# Detailed balance of scattering rates for a thermal scatterer

## Statement

Let $S(k,k')$ be the transition rate from carrier state $k$, of energy $E$, to state $k'$, of energy $E'$, for an occupied initial and an empty final state. The label $k$ includes band, valley and spin. If the scatterer is in canonical equilibrium at temperature $T$, then with $\beta=1/k_BT$

$$S(k,k')\,e^{-\beta E}=S(k',k)\,e^{-\beta E'} .$$

Let $f$ and $f'$ be the occupations of $k$ and $k'$. The collision integral

$$\left(\frac{\partial f}{\partial t}\right)_{\rm coll}=\sum_{k'}\left[S(k',k)\,f'(1-f)-S(k,k')\,f(1-f')\right]$$

then vanishes, term by term, for the Fermi-Dirac function

$$f=\frac{1}{e^{\beta(E-\mu)}+1}$$

at the scatterer's temperature. The chemical potential $\mu$ may have any value, but it is the same for all states that the scattering connects.

**Premises.** The rates follow from Fermi's golden rule with a Hermitian interaction $V$, the scatterer stays in equilibrium at $T$, and the occupations enter as the products $f(1-f')$.

## Proof

**Rates.** Let the scatterer have eigenstates $n$ with energies $\varepsilon_n$ and probabilities $p_n=e^{-\beta\varepsilon_n}/Z$, where $Z$ is the partition function. The golden rule gives

$$S(k,k')=\frac{2\pi}{\hbar}\sum_{n,m}p_n\,|\langle k',m|V|k,n\rangle|^2\,\delta(E'+\varepsilon_m-E-\varepsilon_n).$$

The delta function enforces $E+\varepsilon_n=E'+\varepsilon_m$, so that $p_n e^{-\beta E}=p_m e^{-\beta E'}$ in every term. Microreversibility enters as $|\langle k',m|V|k,n\rangle|^2=|\langle k,n|V|k',m\rangle|^2$, which holds because $V$ is Hermitian. After both replacements the sum for $S(k,k')\,e^{-\beta E}$ is the sum for $S(k',k)\,e^{-\beta E'}$.

**Phonons.** For a harmonic mode of frequency $\omega$ and an interaction linear in its displacement, the squared matrix elements are proportional to $n$ for absorption and to $n+1$ for emission. Their thermal averages are $N$ and $N+1$, with $N=1/(e^{\beta\hbar\omega}-1)$. Absorption from $k$ to $k'$ and the reverse emission into the same mode therefore have the ratio

$$\frac{S(k',k)}{S(k,k')}=\frac{N+1}{N}=e^{\beta\hbar\omega},\qquad E'-E=\hbar\omega,$$

which is the stated balance.

**Collision integral.** The Fermi-Dirac function satisfies $f=(1-f)\,e^{-\beta(E-\mu)}$. Each bracket of the collision integral becomes

$$(1-f)(1-f')\,e^{\beta\mu}\left[S(k',k)\,e^{-\beta E'}-S(k,k')\,e^{-\beta E}\right]=0 .$$

## Smallest model: one Γ level and one L level

Consider a model of Γ–L intervalley transfer with one level from each valley. The L level lies higher by $\Delta=E_L-E_\Gamma$. The levels are coupled with strengths $g_q$ to the displacements of phonon modes $q$ whose frequencies $\omega_q$ form a continuum around $\Delta/\hbar$. The golden rule selects the modes with $\hbar\omega_q=\Delta$, so the rates are

$$S_{\Gamma L}=\gamma N,\qquad S_{L\Gamma}=\gamma(N+1),\qquad \gamma=\frac{2\pi}{\hbar}\sum_q|g_q|^2\,\delta(\hbar\omega_q-\Delta),$$

with $N=1/(e^{\beta\Delta}-1)$.

### Closed solution

Scattering conserves the filling $n=f_\Gamma+f_L$, taken as $0<n<2$. The rate equation is

$$\frac{df_L}{dt}=\gamma\left[N f_\Gamma(1-f_L)-(N+1)f_L(1-f_\Gamma)\right].$$

Inserting $f_\Gamma=n-f_L$ gives

$$\frac{df_L}{dt}=\gamma\left[Nn-(2N+1-n)f_L-f_L^2\right]=-\gamma(f_L-f_+)(f_L-f_-),$$

$$f_\pm=\frac{-(2N+1-n)\pm D}{2},\qquad D=\sqrt{(2N+1-n)^2+4Nn}.$$

The product $f_+f_-=-Nn$ is negative, so $f_-<0<f_+$. At the lower end of the allowed range, where $f_L=0$ or $f_\Gamma=1$, the rate $df_L/dt$ is positive. At the upper end, where $f_\Gamma=0$ or $f_L=1$, it is negative. Hence $f_+$ lies inside the range, and every allowed initial occupation relaxes to it.

If the L level starts empty, which requires $n\le1$, integration gives

$$f_L(t)=f_+\,\frac{1-e^{-\gamma Dt}}{1+(f_+/|f_-|)\,e^{-\gamma Dt}} .$$

### Comparison with the general statement

In the stationary state the two terms of the rate equation are equal, so that

$$\frac{f_\Gamma/(1-f_\Gamma)}{f_L/(1-f_L)}=\frac{N+1}{N}=e^{\beta\Delta}.$$

Define a chemical potential for each level by $\mu_i=E_i+k_BT\ln[f_i/(1-f_i)]$, with $i=\Gamma,L$. The last equation then says $\mu_\Gamma=\mu_L$. The stationary states of the model are thus Fermi-Dirac occupations at $T$, and the filling fixes their common $\mu$.

### Numbers

Take $T=$ 300 K, an assumed level separation $\Delta=$ 30 meV and an assumed coupling rate $\gamma=$ 10¹² s$^{-1}$. Then $N=$ 0.456, and the rates are $S_{\Gamma L}=$ 4.56 × 10¹¹ s$^{-1}$ and $S_{L\Gamma}=$ 1.46 × 10¹² s$^{-1}$. With energies measured from $E_\Gamma$, the two sides of the detailed-balance relation are $S_{\Gamma L}=$ 4.56 × 10¹¹ s$^{-1}$ and $S_{L\Gamma}e^{-\beta\Delta}=$ 4.56 × 10¹¹ s$^{-1}$.

The table gives the stationary occupations from $f_+$ and the chemical potentials derived from them. Its last column comes from the general statement alone: it is the $\mu$ for which two Fermi-Dirac occupations add up to $n$. Energies are in meV, measured from $E_\Gamma$.

| $n$ | $f_\Gamma$ | $f_L$ | $\mu_\Gamma$ | $\mu_L$ | $\mu$ from filling |
|---|---|---|---|---|---|
| 0.2 | 0.148 | 0.0517 | −45.2 | −45.2 | −45.2 |
| 1 | 0.641 | 0.359 | 15.0 | 15.0 | 15.0 |
| 1.6 | 0.888 | 0.712 | 53.4 | 53.4 | 53.4 |

For $n=1$ the condition $f_L=1-f_\Gamma$ places $\mu$ midway between the levels. With this filling and an initially empty L level, the time constant $1/(\gamma D)$ is 0.613 ps, and after 1 ps the occupation $f_L$ has reached 0.273.

## Role of the common temperature and chemical potential

Let the two levels have Fermi-Dirac occupations at $T$ with separate chemical potentials. The ratio of the downward to the upward flux is then

$$\frac{S_{L\Gamma}\,f_L(1-f_\Gamma)}{S_{\Gamma L}\,f_\Gamma(1-f_L)}=e^{\beta(\mu_L-\mu_\Gamma)},$$

so the net flux runs from the level with the higher chemical potential to the other.

If instead the carriers share one $\mu$ but have a temperature $T_e$, while the phonons stay at $T$, the same ratio is

$$\exp\left[\frac{\Delta}{k_B}\left(\frac1T-\frac1{T_e}\right)\right].$$

For $T_e=$ 400 K it equals 1.34: phonon emission outweighs absorption, and the collision integral does not vanish. In this two-level model, with $\Delta>0$, a Fermi-Dirac distribution with common $\mu$ is stationary if and only if $T_e=T$.

The ratio of the downward to the upward flux is plotted against the carrier temperature $T_e$ for level separations of 15, 30 and 60 meV, with the phonons held at $T=$ 300 K and one $\mu$ common to both levels. All three curves pass through 1 at $T_e=T$ and only there. Colder carriers are net absorbers of phonons and hotter ones net emitters, and the imbalance grows with $\Delta$.

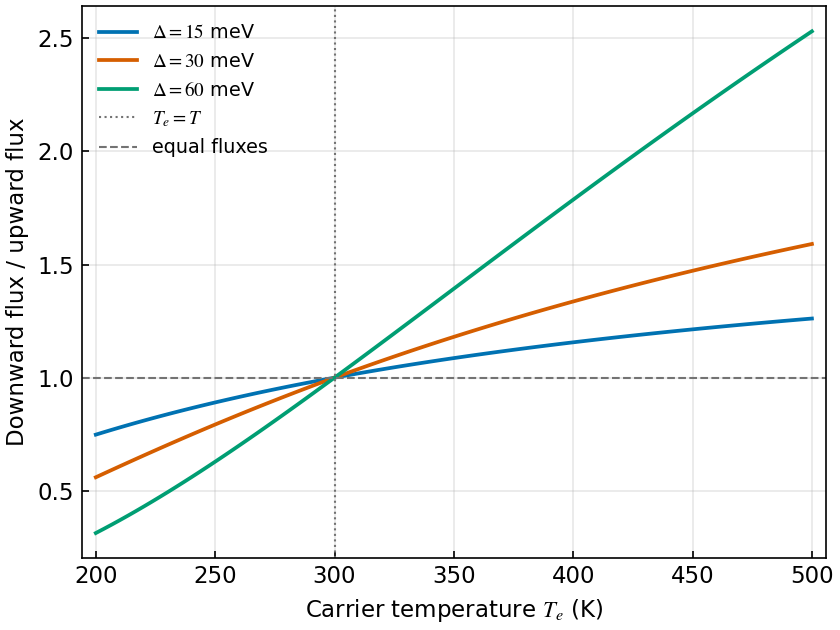

